1. On the premises.

One electron with a parabolic band of mass m moves in a continuous polar medium, with no external field. It couples linearly to longitudinal optical (LO) phonons that have the same frequency ω at every wave vector k. We set ħ = m = ω = 1. Energies are then in units of ħω, imaginary times in 1/ω and lengths in ℓ = √(ħ/(mω)), and β stands for ħω/(k_B T). In a periodic box of volume V the Fröhlich Hamiltonian is

H = p²/2 + Σₖ aₖ†aₖ + Σₖ gₖ [aₖ exp(ik·x) + aₖ† exp(−ik·x)],
gₖ² = 2√2 πα/(Vk²).   (1)

The sum omits k = 0 and is kept finite until the phonons have been integrated out. Afterwards V → ∞ and the cutoff is removed.

Let Z = Tr exp(−βH), and let Z_ph be the partition function of the uncoupled phonons. Define F by exp(−βF) = Z/(V Z_ph). The division removes the volume factor due to translation and the free energy of the bare lattice. The ground-state energy E, counted from the band edge, is the limit of F as β → ∞.

2. On the constant α.

Replacing Σₖ by V∫d³k/(2π)³ and integrating over angles gives

Σₖ gₖ² exp(ik·r) = [√2 α/(πr)] ∫₀^∞ dk sin(kr)/k = α/(√2 r).   (2)

Freeze the electron in a probability density ρ with Fourier components ρₖ. Each phonon mode is then a displaced oscillator whose energy falls by gₖ²|ρₖ|². By (2) the total fall is (α/√2)J, where J = ∬d³x d³x′ ρ(x)ρ(x′)/|x − x′|.

In SI electrostatics the same charge cloud has the energy e²J/(8πε₀ε). Letting the ions relax changes the dielectric constant ε from its high-frequency value ε∞ to its static value εₛ. Equating the two energy gains, with the units restored, fixes

α = (1/ε∞ − 1/εₛ) e²/(4√2 πε₀ ħω ℓ).   (3)

3. On making the coupling real.

For each pair k, −k introduce the modes b₁ = (aₖ + a₋ₖ)/√2 and b₂ = i(aₖ − a₋ₖ)/√2, with coordinates qⱼ = (bⱼ + bⱼ†)/√2. The transformation is unitary, so these are independent oscillators of unit frequency. The pair's coupling in (1) becomes

γ₁q₁ + γ₂q₂, with γ₁ = 2gₖ cos(k·x) and γ₂ = 2gₖ sin(k·x).

The Trotter formula now writes Z as an integral over real paths x(t) and qⱼ(t) of period β. For a fixed electron path each oscillator has the action

∫₀^β dt [q̇²/2 + q²/2 + γ(t)q],

in which γ(t) is a given real function.

4. On “integrating out”.

Let L = −d²/dt² + 1 act on periodic functions, and let G be its inverse. The shift q = q′ − Gγ completes the square:

½∫q Lq + ∫γq = ½∫q′ Lq′ − ½∬γ(t)G(t − s)γ(s).

The integral over q′ is that of the uncoupled oscillator and cancels against Z_ph. The factor exp(½∬γGγ) remains.

To find G, solve G″ = G on 0 < τ < β with G(0) = G(β). The delta function in LG = δ requires the jump G′(0) − G′(β) = −1. The solution is G = D/2, with

D(τ) = cosh(β/2 − |τ|)/sinh(β/2)
= [exp(−|τ|) + exp(−β + |τ|)]/[1 − exp(−β)],  |τ| ≤ β.   (4)

5. On the factor 2^(3/2).

Write Δ = x(t) − x(s). The cosine and sine modes of one pair combine to

γ₁(t)γ₁(s) + γ₂(t)γ₂(s) = 4gₖ² cos(k·Δ).

With the ½ from the Gaussian integral and the ½ in G = D/2, a pair contributes gₖ² D cos(k·Δ) to the integrand of the exponent. A sum over pairs is half the sum over all k, so (2) turns this into αD/(2√2 |Δ|). Hence

exp(−βF) = (1/V) ∫𝒟x exp(−S),

S = ∫₀^β dt ẋ²/2 − [α/2^(3/2)] ∫₀^β dt ∫₀^β ds D(t − s)/|x(t) − x(s)|.   (5)

Call the two terms S_kin and S_int. As β → ∞ the kernel becomes exp(−|t − s|), where |t − s| is the shorter distance around the time circle. The second exponential in (4) supplies the route through t = β. The electron thus attracts its own positions at other times, with a memory of one unit of time.

6. On the sign of the weight.

With time cut into slices and the k sum finite, S is a real function of the electron positions on the slices. The weight exp(−S) is therefore positive. A Metropolis walk with symmetric proposals can accept a move with probability min(1, exp(−δS)), where δS is the change of the action, and no sign or phase has to be carried. Because (5) is retarded, moving one position changes its interaction with every other slice.

7. On the direction of the inequality.

Take a real trial action S₀ with free energy F₀, defined as in (5). Let ⟨…⟩₀ be the average with the normalised weight exp(−S₀). Then

exp(−βF) = exp(−βF₀) ⟨exp(−Y)⟩₀, with Y = S − S₀.

Suppose that the mean y = ⟨Y⟩₀ is finite. The exponential lies above its tangent, so exp(−Y) ≥ exp(−y)(1 − Y + y). Averaging with a positive weight preserves the inequality and removes the linear term. Taking −1/β times the logarithm reverses it:

F ≤ F₀ + ⟨S − S₀⟩₀/β.   (6)

This is the Feynman–Jensen bound. The proof uses real actions and a finite mean. It does not require S₀ to be local in time or to come from a Hamiltonian.

8. On choosing the trial.

One Gaussian family covers all the cases below. Expand the path about its centroid x̄,

x(t) = x̄ + Σ_(n≠0) xₙ exp(iΩₙt), with Ωₙ = 2πn/β and x₋ₙ = xₙ*,

and take

S₀ = β Σ_(n≥1) K(Ωₙ)|xₙ|², K(Ω) = Ω²(Ω² + v²)/(Ω² + w²),   (7)

with v > 0 and 0 ≤ w ≤ v. For v = w we have K = Ω², the free particle. For w = 0 we have K = Ω² + v², a harmonic well of frequency v centred on x̄. In between, the added stiffness K − Ω² depends on frequency, so the spring has a memory. The centroid does not enter S₀, and its integral cancels the 1/V in (5). Each Cartesian component of xₙ has the mean square 1/(βK).

9. On two infinities that cancel.

The averages of S_kin and S₀ each diverge, since every mode contributes an amount of order one. They must be subtracted mode by mode:

⟨S_kin − S₀⟩₀/β = (3/β) Σ_(n≥1) (Ωₙ²/K − 1).

Each complex component of xₙ contributes a factor proportional to 1/K to the trial partition function. Dividing by the free-particle value, which is (2πβ)^(−3/2) per unit volume, gives

F₀ = [3/(2β)] ln(2πβ) + (3/β) Σ_(n≥1) ln(K/Ωₙ²).

As β → ∞ the first term of F₀ vanishes, and (1/β)Σ becomes ∫₀^∞ dΩ/(2π). The integrals needed are

∫₀^∞ dΩ (Ω²/K − 1) = −(v² − w²) ∫₀^∞ dΩ/(Ω² + v²) = −π(v² − w²)/(2v),

∫₀^∞ dΩ ln[(Ω² + v²)/(Ω² + w²)] = π(v − w).

The second follows because its derivative with respect to v is π and it vanishes at v = w. Together they give the cost of the trial:

3(v − w)/2 − 3(v² − w²)/(4v) = 3(v − w)²/(4v).   (8)

10. On averaging the Coulomb kernel.

For τ = t − s, each component of Δ is Gaussian with zero mean and variance

σ²(τ) = (4/β) Σ_(n≥1) [1 − cos(Ωₙτ)]/K(Ωₙ).

A radial integral then gives

⟨1/|Δ|⟩₀ = (2πσ²)^(−3/2) ∫₀^∞ dr 4πr exp(−r²/(2σ²)) = √(2/π)/σ.

To evaluate σ² for β → ∞, use the partial fractions

1/K = (w²/v²)/Ω² + (1 − w²/v²)/(Ω² + v²).

For τ ≥ 0 the integral of (1 − cos Ωτ)/(Ω² + v²) over positive Ω is π[1 − exp(−vτ)]/(2v), which tends to πτ/2 as v → 0. Therefore

σ²(τ) = (w²/v²)τ + (1 − w²/v²)[1 − exp(−vτ)]/v.   (9)

At small τ this behaves as τ. The singularity at t = s is thus of the integrable form τ^(−1/2), and the mean required in (6) is finite.

The averaged integrand of S_int depends on t − s, so one time integral cancels the 1/β in (6). Both D and σ are symmetric under τ → β − τ, so the other equals twice the integral from 0 to β/2. The prefactor becomes 2 × 2^(−3/2) × √(2/π) α = α/√π. Adding (8), we obtain

E ≤ B(v, w) = 3(v − w)²/(4v) − (α/√π) ∫₀^∞ dτ exp(−τ)/σ(τ).   (10)

Under the premises of comment 1, this holds for every α ≥ 0 and every admissible v and w.

11. On the free trial.

For v = w the cost vanishes and σ² = τ. The integral is Γ(1/2) = √π, so

E ≤ −α.   (11)

Second-order perturbation theory for an electron at rest checks the prefactor of (5). Emitting one phonon costs 1 + k²/2, and the energy shift is

−Σₖ gₖ²/(1 + k²/2) = −(√2 α/π) ∫₀^∞ dk/(1 + k²/2) = −α.

The lowest-order shift is therefore also an upper bound at any coupling.

12. On the harmonic trial.

For w = 0 we have σ² = [1 − exp(−vτ)]/v. The substitution z = exp(−vτ) turns the integral in (10) into Euler's beta integral:

B(v, 0) = 3v/4 − α Γ(1/v)/[√v Γ(1/2 + 1/v)].   (12)

The inequalities 0 < exp(−vτ) ≤ 1/(1 + vτ) enclose the variance:

v ≤ 1/σ² ≤ v + 1/τ.   (13)

The left side gives B(v, 0) ≤ 3v/4 − α√(v/π). This expression is smallest at v = 4α²/(9π), where its two terms are α²/(3π) and −2α²/(3π). Hence

E ≤ −α²/(3π).   (14)

The right side of (13) gives 1/σ ≤ √v + 1/√τ, so B(v, 0) ≥ 3v/4 − α√(v/π) − α. The best harmonic bound thus lies between −α²/(3π) − α and −α²/(3π), which proves that (14) is its leading order at strong coupling.

For large v the ratio of gamma functions in (12) is (v/√π)[1 + (2 ln 2)/v + O(1/v²)]. At v = 4α²/(9π) this gives

B = −α²/(3π) − 3 ln 2 + O(1/α²).

Inequality (14) holds at every α, but it is stronger than (11) just when α > 3π.

13. On why the spring needs a memory.

The right side of (13) also gives 1/σ ≤ (1 + vτ/2)/√τ. Inserting this in (10) yields

B(v, 0) ≥ −α + (3 − α)v/4.

For α ≤ 3, no harmonic well improves on the free trial.

Now keep w > 0 and put v = w(1 + δ) with small δ. From (9),

1/σ = τ^(−1/2) {1 + δ[1 − (1 − exp(−wτ))/(wτ)]} + O(δ²).

Integration by parts gives

∫₀^∞ dτ τ^(−3/2) exp(−τ)[1 − exp(−wτ)] = 2√π (η − 1), with η = √(1 + w).

Since w = η² − 1, the bound becomes

B = −α + 3wδ²/4 − αδ(η − 1)/(η + 1) + O(δ³, αδ²).

The cost is now quadratic in δ and the gain linear, so a small positive δ lowers the bound for every α > 0. Minimising the displayed terms over δ gives −α − α²(η − 1)/[3(η + 1)³]. This is lowest at η = 2, where δ = 2α/27. Thus

w = 3, v = 3 + 2α/9, B = −α − α²/81 + O(α³).   (15)

These v and w are admissible at any α, and inserting them in the full expression (10) gives a bound with no remainder term.

14. On the numbers for AgBr.

Take the compiled values for AgBr at 300 K (Rakita 2019): εₛ = 12.5, ε∞ = 4.7 and an LO wavenumber of 129.9 cm⁻¹. Use them as the fixed parameters of (1), together with an assumed band mass of 0.17 electron masses. The results are those of this model.

The units are ħω = 16.1 meV and ℓ = 5.28 nm, and (3) gives α = 1.59. The upper bounds on E are:

Strong-coupling form (14): -0.269 ħω = -4.3 meV.

Harmonic trial (12) at v = 4α²/(9π) = 0.358: -1.395 ħω = -22.5 meV.

Free trial (11): -1.591 ħω = -25.6 meV.

Trial with memory, from (10) by quadrature at w = 3 and v = 3.35, as chosen in (15): -1.625 ħω = -26.2 meV.

Here α < 3, so by comment 13 no choice of harmonic frequency reaches below the free bound. The spring with memory does, and it increases the guaranteed binding energy by 2.1 percent. The ground state of the model polaron lies at least 26.2 meV below the band edge.

The plot below follows three bounds, each divided by α, as the coupling varies: the free trial (11), the harmonic trial (12) at v = 4α²/(9π), and the trial with memory from (10) at w = 3 and v = 3 + 2α/9. The trial with memory lies below the free one over the whole range shown, though only slightly at the AgBr value α = 1.59. With these choices of v and w, the harmonic trial is the weakest of the three at small α and becomes the strongest only near the upper end of the range.

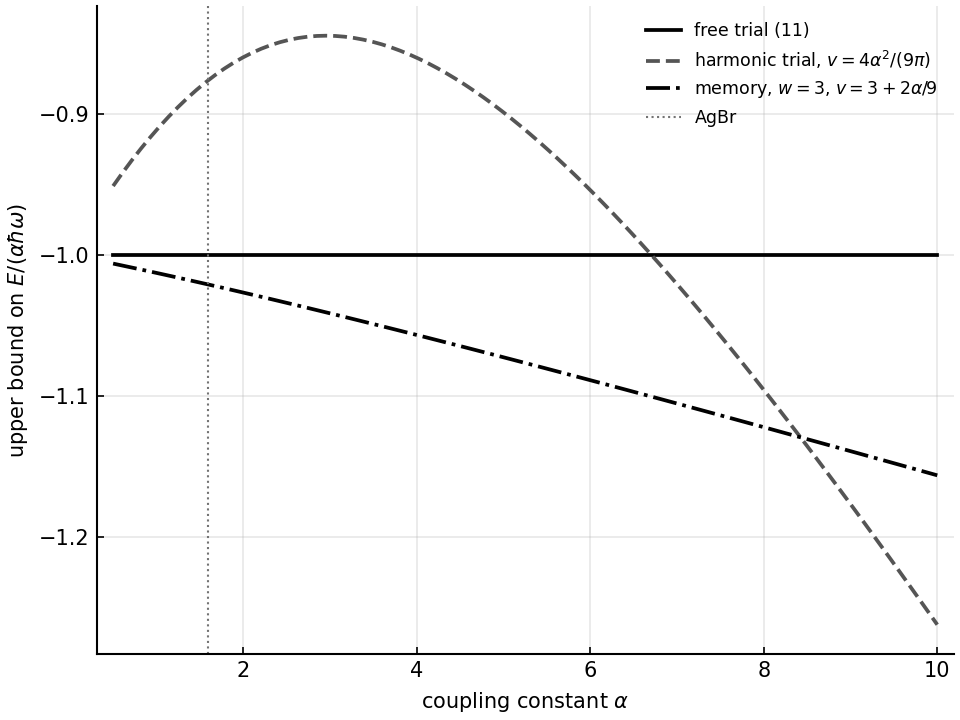

